Dear Marta,

One formula for the subthreshold charge of an undoped film between two gates gives its threshold voltage at every back bias, whether the electrons sit at the front, throughout the film or at the back. Below are two derivations, the numbers for your bias, and the premises of each route.

CONVENTIONS AND RESULT

The film has thickness t_si and permittivity ε_s. The front insulator has thickness t_ox and the buried one t_box, both with permittivity ε_i, and r = ε_s/ε_i. The coordinate x runs from the front interface, x = 0, to the back interface, x = t_si. The field is E = −dψ/dx, positive when it points towards the back gate.

The source is grounded, and the zero of the potential ψ is chosen so that the electron density is n = n_i exp(ψ/φ_t), with φ_t = k_B T/q and q > 0. The insulators and interfaces carry no charge. V_FB1 and V_FB2 are the gate voltages that together leave ψ = 0 throughout an uncharged film. I write U₁ = V_G1 − V_FB1 and U₂ = V_G2 − V_FB2, which are the potentials at the outer faces of the two insulators on the scale of ψ.

With the electrical thickness d = t_si + r(t_ox + t_box), the result is

(1)  E = (U₁ − U₂)/d

(2)  ψ_s1 = U₁ − r t_ox E

(3)  N = n_i (φ_t/E) exp(ψ_s1/φ_t) [1 − exp(−E t_si/φ_t)]

Here N is the number of electrons per unit area and ψ_s1 the potential at the front interface. At E = 0, formula (3) stands for its limit, n_i t_si exp(U₁/φ_t). The threshold voltage V_T is the front-gate voltage at which N reaches a chosen value N_th.

FIRST DERIVATION: SOLVE FOR THE POTENTIAL, THEN INTEGRATE THE DENSITY

Step 1. Let the space charge be zero. Gauss's law then makes the field uniform in each layer. The displacement is continuous at the interfaces, so the field is E in the film and rE in both insulators.

Step 2. Add the potential drops from the front gate to the back gate:

U₁ − U₂ = r t_ox E + t_si E + r t_box E = E d.

This is (1). The drop across the front insulator alone gives (2).

Step 3. Inside the film the potential is a straight line, ψ(x) = ψ_s1 − E x. The electrons per unit area are therefore

N = n_i ∫₀^t_si exp[(ψ_s1 − E x)/φ_t] dx,

and the elementary integral is (3). It holds for either sign of E. Since (1 − e^(−z))/z has a convergent power series about z = 0, N passes smoothly through E = 0.

Step 4. To find the threshold, write the same straight line in terms of the two gates. With s = r t_ox + x,

(4)  ψ(x) = [(d − s)U₁ + s U₂]/d.

Each volt on the front gate raises ψ(x) by (d − s)/d, which is at least r t_box/d and so positive. At fixed V_G2, N thus rises steadily from zero without bound as V_G1 goes from −∞ to +∞. It equals N_th at one value of V_G1, and that value is V_T.

Step 5. Differentiate ln N under the integral. The derivative of the exponent is averaged over the electron density, and this brings in the mean electron position x̄:

(5)  ∂ln N/∂U₁ = (t_si − x̄ + r t_box)/(φ_t d),  ∂ln N/∂U₂ = (r t_ox + x̄)/(φ_t d)

(6)  x̄ = φ_t/E − t_si/[exp(E t_si/φ_t) − 1]

Along the threshold curve N is constant, so

(7)  dV_T/dV_G2 = −(r t_ox + x̄)/(t_si − x̄ + r t_box).

Because N is smooth in both voltages and ∂N/∂U₁ is positive, the implicit function theorem makes V_T(V_G2) smooth.

Step 6. Read off the three regimes. As V_G2 falls, V_T rises, so E along the threshold curve grows, and it does so without bound. From (6), x̄ tends to 0 for E → +∞, equals t_si/2 at E = 0, and tends to t_si for E → −∞. The slope (7) becomes

front conduction:  −r t_ox/(t_si + r t_box)
volume conduction (E = 0):  −(r t_ox + t_si/2)/(r t_box + t_si/2)
back conduction:  −(r t_ox + t_si)/(r t_box)

The curve joins these without a break because x̄ moves continuously from one face of the film to the other.

SECOND DERIVATION: BALANCE THE FORCES, THEN LET THE CHARGE BECOME SMALL

This route keeps the electron charge from the start.

Step 1. No current flows across the film, so the pressure gradient of the electron gas balances the electric force on it. With pressure n k_B T,

k_B T dn/dx = −q n E.

Gauss's law with the electron charge reads ε_s dE/dx = −q n. Insert it on the right:

k_B T dn/dx = ε_s E dE/dx = d(ε_s E²/2)/dx.

Step 2. Integrate from face to face. Let n₁, E₁ be the density and field just inside the front face, and n₂, E₂ those just inside the back face:

k_B T (n₁ − n₂) = (ε_s/2)(E₁² − E₂²) = ε_s (E₁ − E₂)(E₁ + E₂)/2.

Gauss's law over the whole film gives ε_s(E₁ − E₂) = qN. Hence, whenever E₁ + E₂ ≠ 0,

(8)  N = φ_t (n₁ − n₂)/Ē,  Ē = (E₁ + E₂)/2.

The pressure difference between the faces carries the force of the mean field on the whole electron charge. No smallness of the charge has been used.

Step 3. Bracket the fields. Count each insulator as r times its thickness, so that the distance s from gate to gate runs from 0 to d. In this coordinate −dψ/ds is continuous across the interfaces. It equals E₁ in the front insulator, falls through the film, and equals E₂ in the buried insulator. Its average over s is (U₁ − U₂)/d, the quantity E of (1). Therefore

(9)  E₂ ≤ E ≤ E₁,  E₁ − E₂ = qN/ε_s.

Step 4. Take the limit of small charge. Let n_i → 0 at fixed gate voltages. Lowering both gates together by Δ has the same effect as multiplying n_i by exp(−Δ/φ_t), so this is the limit of going deeper below threshold. A slope −dψ/ds that never rises makes ψ(s) convex, and a convex curve lies on or below the chord from U₁ to U₂. Thus N is at most n_i t_si exp(U_max/φ_t), where U_max is the larger of U₁ and U₂, and N → 0. By (9), E₁, E₂ and Ē all tend to E.

The insulator drops then give the surface potentials:

ψ_s1 = U₁ − r t_ox E₁ → U₁ − r t_ox E
ψ_s2 = U₂ + r t_box E₂ → U₂ + r t_box E = ψ_s1 − E t_si

The last equality is (1) rearranged. With n₁ = n_i exp(ψ_s1/φ_t) and n₂ = n_i exp(ψ_s2/φ_t), equation (8) gives for E ≠ 0

N/n_i → (φ_t/E)[exp(ψ_s1/φ_t) − exp(ψ_s1/φ_t − E t_si/φ_t)],

which is (3). For E = 0 the fields in the film vanish in the limit, ψ becomes uniform and equal to U₁, and N/n_i tends to t_si exp(U₁/φ_t), as stated below (3).

Step 5. Obtain the threshold in explicit form. Use the scaled field z = E t_si/φ_t as a parameter, set N = N_th in (3), and solve for the surface potential:

(10)  ψ_s1 = φ_t ln{ [N_th/(n_i t_si)] z/(1 − e^(−z)) }

The two insulator drops then give both gate voltages:

(11)  V_T = V_FB1 + ψ_s1 + (r t_ox/t_si) φ_t z

(12)  V_G2 = V_FB2 + ψ_s1 − (1 + r t_box/t_si) φ_t z

The derivative of ψ_s1/φ_t with respect to z is c = 1/z − 1/(e^z − 1). This is the mean of y on 0 < y < 1 with weight exp(−zy), so it lies between 0 and 1. Consequently V_G2 in (12) falls steadily with z and passes each value once, and (11) and (12) define one smooth curve V_T(V_G2). Dividing their derivatives gives

dV_T/dV_G2 = −(r t_ox/t_si + c)/(1 − c + r t_box/t_si),

which agrees with (7), since c = x̄/t_si.

NUMBERS FOR YOUR BIAS

Your film is 7 nm thick, the buried insulator 10 nm, and the back gate is at −2 V. The rest are assumed parameters of a model device: front insulator 1 nm, relative permittivities 12 for the film and 4 for the insulators, n_i = 10¹⁰ cm⁻³, temperature 300 K, V_FB1 = 0.1 V, V_FB2 = −0.5 V, and threshold criterion N_th = 10¹⁰ cm⁻². The voltages below belong to this model.

These values give r = 3.00, d = 40.0 nm and φ_t = 25.9 mV. Solving (12) for z gives z = 14.2, which means a film field of 0.0523 V/nm. From (10), ψ_s1 = 0.435 V, and from (11)

V_T = 0.6918 V.

The mean electron position is x̄ = 0.494 nm from the front interface, so this is front conduction. The local slope of the threshold curve is −0.0957. By (5), the front-gate voltage per decade of N, taken from the slope at threshold, is φ_t ln 10 · d/(t_si − x̄ + r t_box) = 65.2 mV.

The same formulas at other back biases give:

V_G2 = −2 V:  V_T = 0.692 V,  x̄ = 0.494 nm,  slope −0.0957
V_G2 = −1 V:  V_T = 0.590 V,  x̄ = 1.04 nm,  slope −0.112
V_G2 = −0.134 V:  V_T = 0.466 V,  x̄ = 3.50 nm,  slope −0.194
V_G2 = 1 V:  V_T = 0.167 V,  x̄ = 6.28 nm,  slope −0.302
V_G2 = 2 V:  V_T = −0.144 V,  x̄ = 6.62 nm,  slope −0.317

The third line is the volume point, E = 0. The limiting slopes are −0.0811 for front conduction and −0.333 for back conduction.

V_T is plotted against V_G2 for the model device, with t_si = 7 nm, t_ox = 1 nm, t_box = 10 nm and N_th = 10¹⁰ cm⁻² held fixed. The two straight segments have the limiting slopes for front and back conduction and meet at the volume point, which the vertical line marks. The threshold curve passes through this point without a kink and bends gradually from the shallow slope towards the steep one.

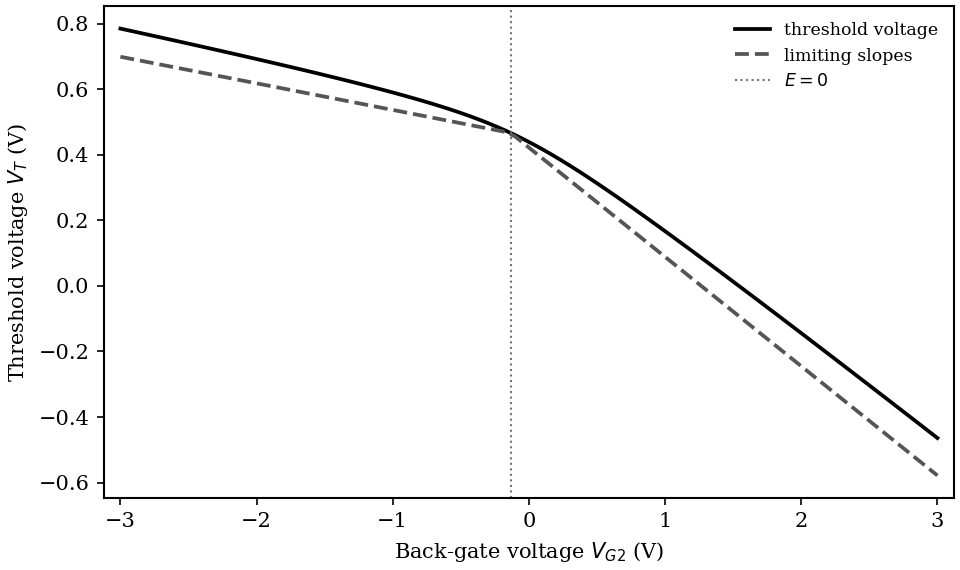

WHAT EACH ROUTE ASSUMES

Both routes take a potential that varies across the film alone, uniform permittivities and n_i, Boltzmann statistics without quantum confinement, and an electron quasi-Fermi level equal to that of the source. Both leave out dopants, traps and the charge of holes.

The premise on holes can be checked. If they share the source Fermi level, their density is n_i exp(−ψ/φ_t). Integrating along the straight line of the first route gives P holes per unit area, with

P/N = exp(−2ψ_m/φ_t),

where ψ_m = ψ_s1 − E t_si/2 is the potential at mid-film. At your bias and threshold this ratio is 3.45 × 10⁻⁹. At V_G2 = 2 V it is 1.66 × 10⁻⁷. At these two thresholds the hole charge is therefore negligible beside the electron charge.

The first route assumes zero space charge at the outset. Its field and surface potential, (1) and (2), need no statistics at all. Boltzmann's law enters when the density is integrated. The route does not by itself say how small N must be.

The second route assumes mechanical equilibrium of an electron gas with pressure n k_B T. It does not assume a uniform field. The uniform field emerges as N → 0, and the same reasoning bounds the error at finite N.

To find that bound, let g(s) be the gap between the chord and the true potential. It is concave, vanishes at both gates, and its slope changes by δ = qN/ε_s in total. If it starts with slope a, it ends with slope −(δ − a), and so it lies below both lines a s and (δ − a)(d − s). These cross at height a(δ − a)d/δ, which is at most δd/4. The electron charge therefore lowers the potential by at most qNd/(4ε_s).

Let V_T* be the threshold with the charge kept. At V_G1 = V_T*, formula (3) gives a value between N_th and N_th exp[qN_th d/(4ε_s φ_t)]. Each volt on the front gate raises the chord in the film by at least r t_box/d, so

(13)  0 ≤ V_T* − V_T ≤ q N_th d²/(4 ε_s r t_box).

For the model device the upper bound is 2.01 mV.

The shift itself follows from a solution of Gauss's law with the electron charge:

ψ = φ_t ln{ 2β²/(κ sinh²[β(x + x₀)]) },  E = 2βφ_t coth[β(x + x₀)],  κ = q n_i/(ε_s φ_t).

Two conditions fix β and x₀: E₁ − E₂ = qN_th/ε_s, and ψ_s2 − U₂ = r t_box E₂. The front insulator then gives V_T* = V_FB1 + ψ_s1 + r t_ox E₁. At your bias V_T* − V_T = 0.49 mV, inside the bound. Since (13) is proportional to N_th, a larger threshold criterion widens the bound in the same proportion.

With best regards,
Anton